Dear colleague, the ratio of the parallel to the antiparallel critical current of your two-layer spin valve follows from one complex number per magnetic state. I derive it below and then evaluate it for a model PdFe bilayer close to the zero of the parallel current.

\textbf{Premises and conventions.} The stack is S/F$_1$/F$_2$/S along $x$. Layer F$_1$ fills $-d_1<x<0$ and layer F$_2$ fills $0<x<d_2$. I assume the following.
\begin{enumerate}
\item Both layers are the same diffusive, weak ferromagnet, with diffusion constant $D$ and conductivity $\sigma$ equal for both spins. Each is a single domain, the magnetizations are collinear, and spin-flip and spin-orbit scattering are absent. The exchange energy $E_{\rm ex}>0$ shifts the two spin bands by $\pm E_{\rm ex}$, so their splitting is $2E_{\rm ex}$.
\item The temperature $T$ is just below $T_c$, so the gap satisfies $\Delta\ll\pi k_BT$ and the Usadel equation may be linearized in the pair amplitude.
\item All interfaces are transparent, and the electrodes are rigid: the ferromagnet does not change the pair amplitude in S. The electrodes are identical, with phases $-\varphi/2$ on the left and $+\varphi/2$ on the right.
\item The phase difference $\varphi$ is uniform over the junction area, which is the same in both magnetic states.
\item $E_{\rm ex}\gg k_BT_c$, and each layer is thick compared with $\xi_F=\sqrt{\hbar D/E_{\rm ex}}$. These limits, and the limit of small $\Delta/(\pi k_BT)$, are taken at fixed nonzero values of the two cosines in the final formula.
\end{enumerate}

\textbf{The pair amplitude.} Let $\omega_n=(2n+1)\pi k_BT$ with $n\ge 0$, and let $s=\pm1$ label the two spin orders of a pair. The linearized Usadel equation in layer $j$ is
\begin{equation}
f_s''=k_j^2 f_s,\qquad k_j^2=\frac{2(\omega_n+i s\eta_jE_{\rm ex})}{\hbar D},\qquad \mathrm{Re}\,k_j>0 .
\label{usadel}
\end{equation}
Here $\eta_1=1$, while $\eta_2=1$ for parallel and $\eta_2=-1$ for antiparallel magnetizations. Because the layers are the same material and their interface is transparent, $f_s$ and $f_s'$ are continuous at $x=0$. The rigid electrodes fix
\begin{equation}
f_s(-d_1)=\frac{\Delta}{\omega_n}e^{-i\varphi/2},\qquad
f_s(d_2)=\frac{\Delta}{\omega_n}e^{i\varphi/2}.
\end{equation}

Let $u$ and $v$ solve Eq.~\eqref{usadel} with $u(-d_1)=0$, $u(d_2)=1$ and $v(-d_1)=1$, $v(d_2)=0$. By linearity,
\begin{equation}
f_s=\frac{\Delta}{\omega_n}\left(e^{-i\varphi/2}v+e^{i\varphi/2}u\right).
\end{equation}
The conjugate amplitude $\tilde f_s$ obeys the same equation with $\varphi$ replaced by $-\varphi$.

\textbf{The supercurrent.} With the positive current direction chosen to match the sign of $\varphi$, the current density is
\begin{equation}
j=\frac{\pi\sigma k_BT}{e}\sum_{n\ge0}\sum_{s=\pm1}\frac{1}{2i}\left(\tilde f_sf_s'-f_s\tilde f_s'\right).
\end{equation}
The bracket is a Wronskian of two solutions of one linear equation. Its derivative $\tilde f_sf_s''-f_s\tilde f_s''$ vanishes in each layer, and it is continuous at $x=0$, so it does not depend on $x$. Inserting the solutions, the terms in $vv'$ and $uu'$ cancel, which leaves
\begin{equation}
\tilde f_sf_s'-f_s\tilde f_s'=2i\sin\varphi\,\frac{\Delta^2}{\omega_n^2}\,(vu'-uv').
\end{equation}
At $x=-d_1$ we have $v=1$ and $u=0$, so the last bracket equals $K_s\equiv u'(-d_1)$. Complex conjugation of Eq.~\eqref{usadel} exchanges $s=1$ and $s=-1$, hence $K_-=K_+^*$. Writing $K$ for $K_+$, we obtain $j=j_0\sin\varphi$ with
\begin{equation}
j_c=|j_0|=\frac{2\pi\sigma k_BT}{e}\left|\sum_{n\ge0}\frac{\Delta^2}{\omega_n^2}\,\mathrm{Re}\,K(\omega_n)\right| .
\label{jc}
\end{equation}

\textbf{The number $K$ for two layers.} Start at the left edge with value 0 and slope 1. In F$_1$ the solution is $\sinh[k_1(x+d_1)]/k_1$, which reaches $x=0$ with value $\sinh(k_1d_1)/k_1$ and slope $\cosh(k_1d_1)$. Continuing through F$_2$ gives the value at the right edge,
\begin{equation}
G=\frac{\sinh(k_1d_1)\cosh(k_2d_2)}{k_1}+\frac{\cosh(k_1d_1)\sinh(k_2d_2)}{k_2}.
\label{G}
\end{equation}
The function $u$ is this solution divided by $G$, so $K=1/G$.

The division is allowed. If $G$ were zero, the solution $w$ would vanish at both edges. Multiplying $w''=k_j^2w$ by $w^*$, integrating by parts and taking the real part would give
\begin{equation}
\int_{-d_1}^{d_2}\left(|w'|^2+\frac{2\omega_n}{\hbar D}|w|^2\right)dx=0,
\end{equation}
which contradicts the unit slope at the left edge.

\textbf{Large exchange energy.} At fixed $d_j/\xi_F$, the product $\xi_FK$ depends on energy through $\omega_n/E_{\rm ex}$ alone. It is a continuous function of this ratio and tends to zero when the ratio grows without limit, so it is bounded. The weights $1/\omega_n^2$ have a convergent sum. By dominated convergence, each $K(\omega_n)$ may therefore be replaced by its value at $\omega_n/E_{\rm ex}\to0$. With $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, Eq.~\eqref{jc} becomes
\begin{equation}
j_c=\frac{\pi\sigma\Delta^2}{4e\,k_BT}\,|\mathrm{Re}\,K| .
\label{jclimit}
\end{equation}
The prefactor is common to both magnetic states. In the same limit $k_1^2=2i/\xi_F^2$, so
\begin{equation}
k_1=\frac{1+i}{\xi_F},\qquad
k_2=\frac{1+i}{\xi_F}\ \text{(parallel)},\qquad
k_2=\frac{1-i}{\xi_F}\ \text{(antiparallel)}.
\end{equation}

\textbf{Thick layers.} Define $y_j=d_j/\xi_F$ and $a_j=e^{-2k_jd_j}$, so that $|a_j|=e^{-2y_j}$. Writing the hyperbolic functions in Eq.~\eqref{G} as exponentials gives the identity
\begin{equation}
G=\frac{e^{k_1d_1+k_2d_2}}{4}\left[\frac{(1-a_1)(1+a_2)}{k_1}+\frac{(1+a_1)(1-a_2)}{k_2}\right].
\end{equation}
For thick layers $a_1$ and $a_2$ are dropped, and
\begin{equation}
K=\frac{4k_1k_2}{k_1+k_2}\,e^{-k_1d_1-k_2d_2}.
\label{Kthick}
\end{equation}

\emph{Parallel state.} Here the prefactor in Eq.~\eqref{Kthick} is $2k_1$. Since $1+i=\sqrt2\,e^{i\pi/4}$,
\begin{equation}
\mathrm{Re}\,K_P=\frac{2\sqrt2}{\xi_F}\,e^{-(y_1+y_2)}\cos\!\left(y_1+y_2-\frac{\pi}{4}\right).
\end{equation}
The phases gained in the two layers add.

\emph{Antiparallel state.} Here $k_1k_2=2/\xi_F^2$ and $k_1+k_2=2/\xi_F$, so the prefactor is $4/\xi_F$ and is real. The exponent is $-(y_1+y_2)-i(y_1-y_2)$, which gives
\begin{equation}
\mathrm{Re}\,K_{AP}=\frac{4}{\xi_F}\,e^{-(y_1+y_2)}\cos(y_1-y_2).
\end{equation}
The phases now subtract, while the decay is the same as before.

\textbf{The ratio.} Dividing the two critical currents from Eq.~\eqref{jclimit} cancels the decay and the prefactor:
\begin{equation}
\boxed{\;\mathcal R\equiv\frac{I_{c,P}}{I_{c,AP}}=\frac{\left|\cos\left(y_1+y_2-\pi/4\right)\right|}{\sqrt2\,\left|\cos(y_1-y_2)\right|}\;}
\label{ratio}
\end{equation}
The factor $1/\sqrt2$ is the quotient of the prefactors $2\sqrt2$ and $4$.

\textbf{Tuning to the parallel zero.} The numerator vanishes at $y_1+y_2=3\pi/4+m\pi$ with $m=0,1,2,\dots$ If the sum differs from such a value by $\delta$, then
\begin{equation}
\mathcal R=\frac{|\sin\delta|}{\sqrt2\,|\cos(y_1-y_2)|}.
\end{equation}
The total thickness sets $\delta$, and the thickness difference sets the denominator. For a given total thickness, equal layers give the smallest ratio, because they make $|\cos(y_1-y_2)|=1$.

\textbf{Numerical illustration.} Take a model PdFe bilayer with an assumed diffusion constant $D=$ 5 cm$^2$/s, an assumed exchange energy $E_{\rm ex}=$ 50 meV and an assumed temperature $T=$ 1 K just below $T_c$. The numbers that follow belong to this model. They give $\xi_F=$ 2.57 nm. The zero with $m=1$ lies at a total thickness of $7\pi\xi_F/4=$ 14.1 nm.

Choose $d_1=$ 8 nm and $d_2=$ 6.5 nm. Then $y_1=$ 3.12, $y_2=$ 2.53 and $\delta=$ 0.154, and Eq.~\eqref{ratio} gives $\mathcal R=$ 0.130. The antiparallel critical current is thus 7.69 times the parallel one.

The ratio vanishes at the same total thicknesses in all three curves, and between these zeros it is larger for the more unequal layers. The curves show Eq.~\eqref{ratio} against $d_1+d_2$ for equal layers and for differences $d_1-d_2$ of 1.5 nm, as in the chosen bilayer, and 3 nm, with $\xi_F$ fixed at 2.57 nm. The vertical line marks the zero with $m=1$, near which the chosen bilayer lies.

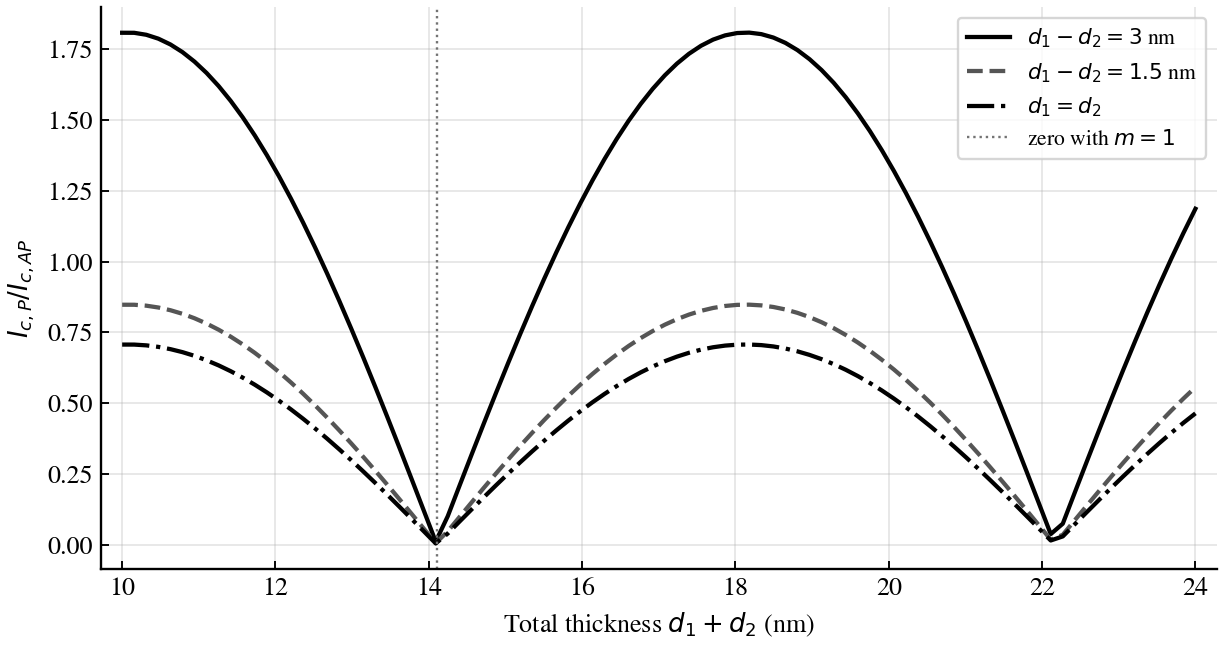

The two limits behind this value can be checked within the same linear model. Keeping the full $G$ of Eq.~\eqref{G} restores the finite thickness. Keeping in addition the energy dependence of $k_j$ gives, from Eq.~\eqref{jc},
\begin{equation}
\mathcal R_{\rm sum}=\frac{\left|\sum_{n\ge0}(2n+1)^{-2}\,\mathrm{Re}\,K_P(\omega_n)\right|}{\left|\sum_{n\ge0}(2n+1)^{-2}\,\mathrm{Re}\,K_{AP}(\omega_n)\right|},
\end{equation}
where I add the first $N=$ 10 terms of each sum and replace the later ones, by the midpoint rule, with an integral over $\omega_n$ of density $1/(2\pi k_BT)$ from $2N\pi k_BT$ to 5 $E_{\rm ex}$.

\begin{center}
\begin{tabular}{ll}
Evaluation & $I_{c,P}/I_{c,AP}$\\ \hline
Eq.~\eqref{ratio} & 0.130\\
Finite thickness, $\omega_n/E_{\rm ex}\to0$ & 0.129\\
Finite thickness and finite $\omega_n/E_{\rm ex}$ & 0.109
\end{tabular}
\end{center}

Here $\pi k_BT/E_{\rm ex}=$ 0.0054, yet the full sum lies below the limiting formula by 16 percent. The reason is the small numerator: for $\omega_n\ll E_{\rm ex}$, expanding $k_1$ to first order changes the phase $y_1+y_2-\pi/4$ of the parallel term by $-(y_1+y_2-1)\,\omega_n/(2E_{\rm ex})$, and this shift has to be compared with $\delta$, not with 1.

For the cell this means the following. A bias current between $I_{c,P}$ and $I_{c,AP}$ exceeds the largest dc supercurrent of the parallel state but not that of the antiparallel state.